\section*{Slowing of dry oxidation by silicon emitted into the wafer}

\subsection*{Problem}

A Si(100) wafer with no initial oxide is oxidised in dry O$_2$ at $900\,^\circ\mathrm{C}$, starting at time $t=0$. Treat the growth with the following model, in which the reaction emits silicon interstitials into the wafer and is slowed by those that accumulate at the interface.

\begin{enumerate}
\item The wafer fills the half-space $x>0$, and the Si/SiO$_2$ interface is held fixed at $x=0$.
\item The interstitial concentration in excess of equilibrium, $C(x,t)$, is zero at $t=0$ and tends to zero as $x\to\infty$. The interstitials diffuse with a constant coefficient $D$, without trapping or recombination.
\item The oxidation rate $R$ is the number of silicon atoms bound into the oxide per unit area and unit time. It obeys
\begin{equation}
R(t)=R_0\left[1-\frac{C(0,t)}{C_s}\right],
\label{eq:rate}
\end{equation}
where $R_0$ and $C_s$ are constants. In particular, the supply of oxidant at the interface does not change as the oxide thickens.
\item For each silicon atom bound into the oxide, $\nu$ further atoms leave the lattice and enter the wafer as interstitials. No interstitials enter the oxide.
\end{enumerate}

The six values in the table are assumed parameters of the model. Temperature and orientation enter through them, and all numerical results are those of the model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Assumed value \\
\hline
Initial oxidation rate & $R_0$ & $3.0 \times 10^{13}\,\mathrm{cm^{-2}\,s^{-1}}$ \\
Emission fraction & $\nu$ & $1.0 \times 10^{-4}$ \\
Excess concentration that stops the reaction & $C_s$ & $5.0 \times 10^{14}\,\mathrm{cm^{-3}}$ \\
Interstitial diffusion coefficient & $D$ & $1.0 \times 10^{-8}\,\mathrm{cm^2\,s^{-1}}$ \\
Silicon atoms per volume of oxide & $N_{\mathrm{ox}}$ & $2.2 \times 10^{22}\,\mathrm{cm^{-3}}$ \\
Silicon atoms per volume of wafer & $N_{\mathrm{Si}}$ & $5.0 \times 10^{22}\,\mathrm{cm^{-3}}$ \\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive $R(t)$ and $C(x,t)$, and evaluate the length and time scales of the transient.
\item[(b)] Find the early and late forms of $R(t)$. When has the rate fallen to $R_0/2$, and what is it at the end of the run, $t_f=3600\,\mathrm{s}$?
\item[(c)] Derive the oxide thickness $X(t)$. Tabulate the rate and the thickness at $60$, $300$, $900$ and $3600\,\mathrm{s}$. How much thicker is the final oxide if $R_0$ is doubled?
\item[(d)] Show that the growth approaches a linear-parabolic law $X^2+AX=B(t+\tau)$ at late times. Find $A$, $B$ and $\tau$, and compare $B/A$ with the initial growth velocity.
\item[(e)] Find the number of excess interstitials per unit area at $t_f$. Compare the thickness of silicon consumed with the diffusion length $\sqrt{Dt}$, and bound $C/C_s$ at the depth $d=500\,\mu\mathrm{m}$ during the run.
\end{enumerate}

With the Laplace transform defined by $\bar g(p)=\int_0^\infty e^{-pT}g(T)\,dT$, the following pairs may be used for $a\ge 0$:
\begin{equation}
\frac{e^{-a\sqrt p}}{\sqrt p}\;\longleftrightarrow\;\frac{e^{-a^2/4T}}{\sqrt{\pi T}},
\qquad
\frac{e^{-a\sqrt p}}{p}\;\longleftrightarrow\;\operatorname{erfc}\frac{a}{2\sqrt T}.
\label{eq:pairs}
\end{equation}
Here $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-w^2}\,dw$.

\subsection*{Solution}

\subsubsection*{(a) Rate and concentration profile}

By Fick's law the interstitial flux in the $+x$ direction is $-D\,\partial C/\partial x$. At the interface it equals the emitted flux $\nu R$, so that
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},
\qquad
-D\left.\frac{\partial C}{\partial x}\right|_{x=0}=\nu R_0\left[1-\frac{C(0,t)}{C_s}\right].
\label{eq:bvp}
\end{equation}
The boundary condition contains a length $\ell$, and diffusion over this length defines a time $t_0$:
\begin{equation}
\ell=\frac{DC_s}{\nu R_0},
\qquad
t_0=\frac{\ell^2}{D}=D\left(\frac{C_s}{\nu R_0}\right)^2 .
\label{eq:scales}
\end{equation}
With the data,
\begin{align}
\ell&=\frac{(1.0 \times 10^{-8}\,\mathrm{cm^2\,s^{-1}})(5.0 \times 10^{14}\,\mathrm{cm^{-3}})}{(1.0 \times 10^{-4})(3.0 \times 10^{13}\,\mathrm{cm^{-2}\,s^{-1}})}
=0.00167\,\mathrm{cm}=16.7\,\mu\mathrm{m},\\
t_0&=\frac{(0.001667\,\mathrm{cm})^2}{1.0 \times 10^{-8}\,\mathrm{cm^2\,s^{-1}}}=278\,\mathrm{s}.
\end{align}

Introduce the dimensionless quantities $u=C/C_s$, $\xi=x/\ell$, $T=t/t_0$ and $f=R/R_0$. Equations \eqref{eq:rate} and \eqref{eq:bvp} become
\begin{equation}
\frac{\partial u}{\partial T}=\frac{\partial^2u}{\partial\xi^2},
\qquad
-\left.\frac{\partial u}{\partial\xi}\right|_{\xi=0}=1-u(0,T)=f(T),
\qquad u(\xi,0)=0 .
\label{eq:scaled}
\end{equation}
Because $u$ starts from zero, the transformed diffusion equation is $p\bar u=\partial^2\bar u/\partial\xi^2$. Its solution that decays into the wafer is $\bar u=K(p)\,e^{-\xi\sqrt p}$. The boundary condition reads $\sqrt p\,K=1/p-K$, which fixes $K$ and gives
\begin{equation}
\bar u=\frac{e^{-\xi\sqrt p}}{p\,(1+\sqrt p)},
\qquad
\bar f=\frac1p-K=\frac{1}{\sqrt p\,(1+\sqrt p)} .
\label{eq:transforms}
\end{equation}

To invert these expressions, write
\begin{equation}
\frac{1}{1+\sqrt p}=\int_0^\infty e^{-y}\,e^{-y\sqrt p}\,dy
\end{equation}
and apply \eqref{eq:pairs} under the integral. The first pair, with $a=y$, gives
\begin{equation}
f(T)=\frac{1}{\sqrt{\pi T}}\int_0^\infty e^{-y}\,e^{-y^2/4T}\,dy .
\label{eq:fint}
\end{equation}
The substitution $w=y/(2\sqrt T)+\sqrt T$ turns $y+y^2/4T$ into $w^2-T$, with $dy=2\sqrt T\,dw$ and lower limit $w=\sqrt T$. Hence
\begin{equation}
\boxed{\;R(t)=R_0\,e^{T}\operatorname{erfc}\sqrt T,
\qquad T=\left(\frac{\nu R_0}{C_s}\right)^2\frac{t}{D}\;}
\label{eq:result}
\end{equation}
The combination $\nu R_0/C_s$ has the unit $\mathrm{cm\,s^{-1}}$, so $T$ is a pure number.

The second pair, with $a=\xi+y$, gives the profile. One integration by parts and the same completion of the square lead to
\begin{align}
u(\xi,T)&=\int_0^\infty e^{-y}\operatorname{erfc}\frac{\xi+y}{2\sqrt T}\,dy \nonumber\\
&=\operatorname{erfc}\frac{\xi}{2\sqrt T}
-e^{\xi+T}\operatorname{erfc}\left(\frac{\xi}{2\sqrt T}+\sqrt T\right),
\label{eq:profile}
\end{align}
and $C(x,t)=C_s\,u(x/\ell,\,t/t_0)$. At $\xi=0$ this is $u=1-f$, as \eqref{eq:scaled} requires.

\subsubsection*{(b) Early and late behaviour}

Putting $y=2\sqrt T\,w$ in \eqref{eq:fint} gives
\begin{equation}
f(T)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2}\,e^{-2w\sqrt T}\,dw .
\label{eq:fmono}
\end{equation}
The integrand is positive and decreases with $T$ at every $w>0$. The rate therefore falls monotonically from $R_0$, and the interface concentration $C_s(1-f)$ rises monotonically while staying below $C_s$. Expanding the second exponential yields the early form
\begin{equation}
\frac{R}{R_0}=1-2\sqrt{\frac{T}{\pi}}+T+O(T^{3/2}).
\end{equation}
The initial loss of rate is thus proportional to $\sqrt t$.

For late times, insert the inequalities $1-y^2/4T<e^{-y^2/4T}<1$ into \eqref{eq:fint}. Since $\int_0^\infty e^{-y}\,dy=1$ and $\int_0^\infty y^2e^{-y}\,dy=2$,
\begin{equation}
\frac{1}{\sqrt{\pi T}}\left(1-\frac{1}{2T}\right)<f(T)<\frac{1}{\sqrt{\pi T}}
\qquad (T>0).
\label{eq:bounds}
\end{equation}
The ratio of the two bounds tends to one, so for $t\gg t_0$
\begin{equation}
R\simeq\frac{R_0}{\sqrt{\pi T}}=\frac{C_s}{\nu}\sqrt{\frac{D}{\pi t}} .
\label{eq:late}
\end{equation}
The constant $R_0$ has cancelled. The emitted flux is now $\nu R\simeq C_s\sqrt{D/\pi t}$, which is the flux at $x=0$ of the profile $C_s\operatorname{erfc}[x/(2\sqrt{Dt})]$ belonging to an interface held at $C_s$. The late rate is therefore set by the diffusion of interstitials away from the interface.

Because $f$ is monotonic, the equation $e^T\operatorname{erfc}\sqrt T=1/2$ has a single root. Numerical solution gives $T_{1/2}=0.5915$, so that
\begin{equation}
t_{1/2}=T_{1/2}\,t_0=0.5915\times 277.8\,\mathrm{s}=164\,\mathrm{s}.
\end{equation}

At the end of the run $T_f=t_f/t_0=12.96$, and \eqref{eq:result} gives
\begin{equation}
R(t_f)=0.1513\,R_0=4.54 \times 10^{12}\,\mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
The interface concentration is then $C_s(1-f)=4.24 \times 10^{14}\,\mathrm{cm^{-3}}$. The late form \eqref{eq:late} gives $0.1567\,R_0$. The full rate lies $3.5\,\%$ below this value, within the bound $1/(2T_f)=3.9\,\%$ set by \eqref{eq:bounds}.

\subsubsection*{(c) Oxide thickness}

Each silicon atom bound into the oxide adds the volume $1/N_{\mathrm{ox}}$. The growth velocity is therefore $dX/dt=R/N_{\mathrm{ox}}=v_0f$, with the initial value
\begin{equation}
v_0=\frac{R_0}{N_{\mathrm{ox}}}
=\frac{3.0 \times 10^{13}\,\mathrm{cm^{-2}\,s^{-1}}}{2.2 \times 10^{22}\,\mathrm{cm^{-3}}}
=1.36 \times 10^{-9}\,\mathrm{cm\,s^{-1}}=0.0136\,\mathrm{nm\,s^{-1}}.
\end{equation}
Differentiation of $f=e^T\operatorname{erfc}\sqrt T$ gives
\begin{equation}
\frac{df}{dT}=f-\frac{1}{\sqrt{\pi T}} .
\end{equation}
Integrating this relation from $0$ to $T$, with $f(0)=1$, gives $\int_0^T f\,dT'=f(T)-1+2\sqrt{T/\pi}$. With $X(0)=0$ the thickness is
\begin{equation}
\boxed{\;X(t)=X_*\left[e^T\operatorname{erfc}\sqrt T-1+2\sqrt{\frac{T}{\pi}}\right]\;}
\label{eq:X}
\end{equation}
where the thickness scale is
\begin{equation}
X_*=v_0t_0=\frac{DC_s^2}{\nu^2R_0N_{\mathrm{ox}}}=3.79\,\mathrm{nm}.
\end{equation}
At the end of the run,
\begin{equation}
X(t_f)=3.788\,\mathrm{nm}\times\left(0.151-1+4.062\right)=12.2\,\mathrm{nm}.
\end{equation}
The table lists the requested values. Its last column, $v_0t$, is the thickness that would grow without emission, when $C$ stays zero and $R=R_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $T$ & $R/R_0$ & $dX/dt$ ($\mathrm{nm\,s^{-1}}$) & $X$ (nm) & $v_0t$ (nm) \\
\hline
$60$ & $0.216$ & $0.634$ & $0.00865$ & $0.601$ & $0.818$ \\
$300$ & $1.08$ & $0.417$ & $0.00569$ & $2.23$ & $4.09$ \\
$900$ & $3.24$ & $0.279$ & $0.00380$ & $4.96$ & $12.3$ \\
$3600$ & $13.0$ & $0.151$ & $0.00206$ & $12.2$ & $49.1$ \\
\hline
\end{tabular}
\end{center}

Emission reduces the final thickness to $24.8\,\%$ of $v_0t_f$.

Doubling $R_0$ with the other parameters fixed divides $t_0$ by four and $X_*$ by two. Then $T_f=51.84$ and $X_*=1.89\,\mathrm{nm}$, and \eqref{eq:X} gives $X(t_f)=13.6\,\mathrm{nm}$. A reaction that starts twice as fast thus produces an oxide that is $12\,\%$ thicker at $t_f$.

\subsubsection*{(d) The apparent linear-parabolic law}

Write \eqref{eq:X} as $X+X_*=X_*(2\sqrt{T/\pi}+f)$, square both sides and subtract $X_*^2$:
\begin{equation}
X^2+2X_*X=X_*^2\left[\frac{4T}{\pi}+4\sqrt{\frac{T}{\pi}}\,f+f^2-1\right].
\end{equation}
By \eqref{eq:bounds} the second term in the bracket tends to the constant $4/\pi$. Separating this constant gives
\begin{align}
X^2+2X_*X&=\frac{4X_*^2}{\pi}\left(T+1-\frac{\pi}{4}\right)+\Delta,
\label{eq:square}\\
\Delta&=X_*^2\left[\frac{4}{\pi}\left(\sqrt{\pi T}\,f-1\right)+f^2\right].
\end{align}
Again by \eqref{eq:bounds}, the first term in the bracket of $\Delta$ lies between $-2/(\pi T)$ and $0$, and the second lies between $0$ and $1/(\pi T)$. Hence $|\Delta|<2X_*^2/(\pi T)$, and $\Delta$ vanishes at late times. Comparison of \eqref{eq:square} with $X^2+AX=B(t+\tau)$ then yields
\begin{align}
A&=2X_*=7.58\,\mathrm{nm},\\
B&=\frac{4X_*^2}{\pi t_0}=\frac{4DC_s^2}{\pi\nu^2N_{\mathrm{ox}}^2}=0.0658\,\mathrm{nm^2\,s^{-1}},
\label{eq:B}\\
\tau&=\left(1-\frac{\pi}{4}\right)t_0=59.6\,\mathrm{s}.
\end{align}
The parabolic constant $B$ is fixed by the interstitial parameters and $N_{\mathrm{ox}}$. Since the oxidant supply is constant in this model, a parabolic regime does not by itself imply that oxidant diffusion through the oxide limits the growth.

The apparent linear constant is
\begin{equation}
\frac{B}{A}=\frac{2X_*}{\pi t_0}=\frac{2}{\pi}\,v_0=0.00868\,\mathrm{nm\,s^{-1}}.
\end{equation}
The initial growth velocity therefore exceeds the value $B/A$ of the late-time law by the factor $\pi/2$.

The positive root of the linear-parabolic law is
\begin{equation}
X_{\mathrm{LP}}(t)=X_*\left[2\sqrt{\frac{T+1}{\pi}}-1\right].
\end{equation}
At $t_f$ it gives $12.18\,\mathrm{nm}$, against $12.17\,\mathrm{nm}$ from \eqref{eq:X}. At $60\,\mathrm{s}$ it gives $0.925\,\mathrm{nm}$, against $0.601\,\mathrm{nm}$. Extrapolated to $t=0$, it shows an apparent initial oxide of thickness $(2/\sqrt\pi-1)X_*=0.486\,\mathrm{nm}$, although the wafer started bare.

The full thickness $X(t)$ is compared in the figure with the emission-free growth $v_0t$ and with the linear-parabolic law $X_{\mathrm{LP}}$, on logarithmic axes and for the assumed parameters up to $t_f$. The oxide starts along $v_0t$, falls below it as interstitials accumulate at the interface, and merges with $X_{\mathrm{LP}}$ at times beyond $t_0=278\,\mathrm{s}$. Towards early times the linear-parabolic law lies increasingly above the full result and levels off at the apparent initial thickness of $0.486\,\mathrm{nm}$.

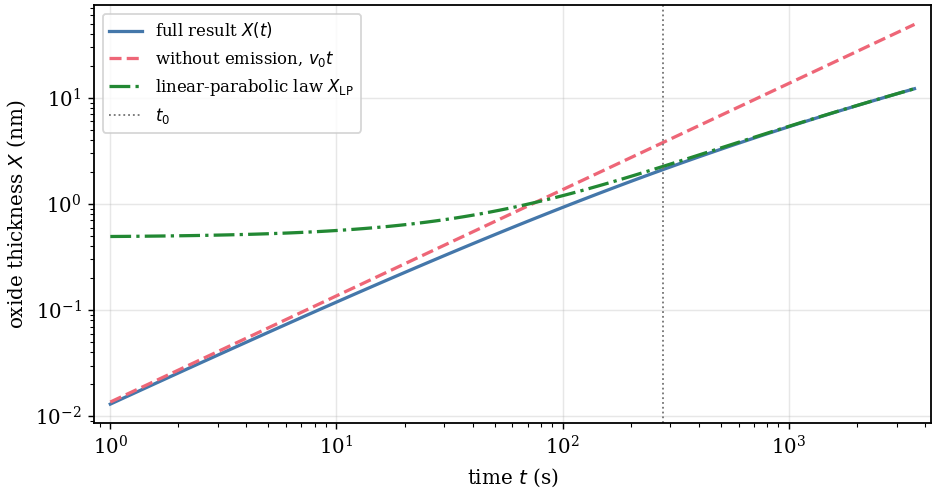

\subsubsection*{(e) Atom balance and length scales}

The number of excess interstitials per unit area is $Q=\int_0^\infty C\,dx=C_s\ell\int_0^\infty u\,d\xi$. From \eqref{eq:transforms},
\begin{equation}
\int_0^\infty\bar u\,d\xi=\frac{1}{p^{3/2}(1+\sqrt p)}=\frac{\bar f}{p},
\end{equation}
which is the transform of $\int_0^Tf\,dT'=X/X_*$. Since $C_s\ell=\nu N_{\mathrm{ox}}X_*$, it follows that $Q=\nu N_{\mathrm{ox}}X$: the wafer holds $\nu$ interstitials for each silicon atom in the oxide, in agreement with premises 2 and 4. At the end of the run,
\begin{equation}
Q=(1.0 \times 10^{-4})(2.2 \times 10^{22}\,\mathrm{cm^{-3}})(1.217 \times 10^{-6}\,\mathrm{cm})=2.68 \times 10^{12}\,\mathrm{cm^{-2}}.
\end{equation}

The lattice loses $1+\nu$ atoms for each atom bound into the oxide, so the thickness of silicon consumed is $s=(1+\nu)N_{\mathrm{ox}}X/N_{\mathrm{Si}}$. At $t_f$ this is $5.36\,\mathrm{nm}$, whereas $\sqrt{Dt_f}=60\,\mu\mathrm{m}$; their ratio is $8.9 \times 10^{-5}$. Because $f<1$, equations \eqref{eq:X} and \eqref{eq:B} give $X<\sqrt{Bt}$, and so for every $t>0$
\begin{equation}
\frac{s}{\sqrt{Dt}}<\frac{2(1+\nu)\,C_s}{\sqrt\pi\,\nu N_{\mathrm{Si}}}=1.1 \times 10^{-4}.
\end{equation}
The interface displacement that premise 1 omits thus stays below this fraction of the diffusion length.

Finally, the second term of \eqref{eq:profile} is subtracted from the first, and the first grows with time at fixed depth. For all $t\le t_f$, therefore,
\begin{equation}
\frac{C(d,t)}{C_s}<\operatorname{erfc}\frac{d}{2\sqrt{Dt_f}}
=\operatorname{erfc}(4.17)=3.8 \times 10^{-9}.
\end{equation}
Throughout the run, the excess concentration at depths of $500\,\mu\mathrm{m}$ and more remains below this fraction of $C_s$.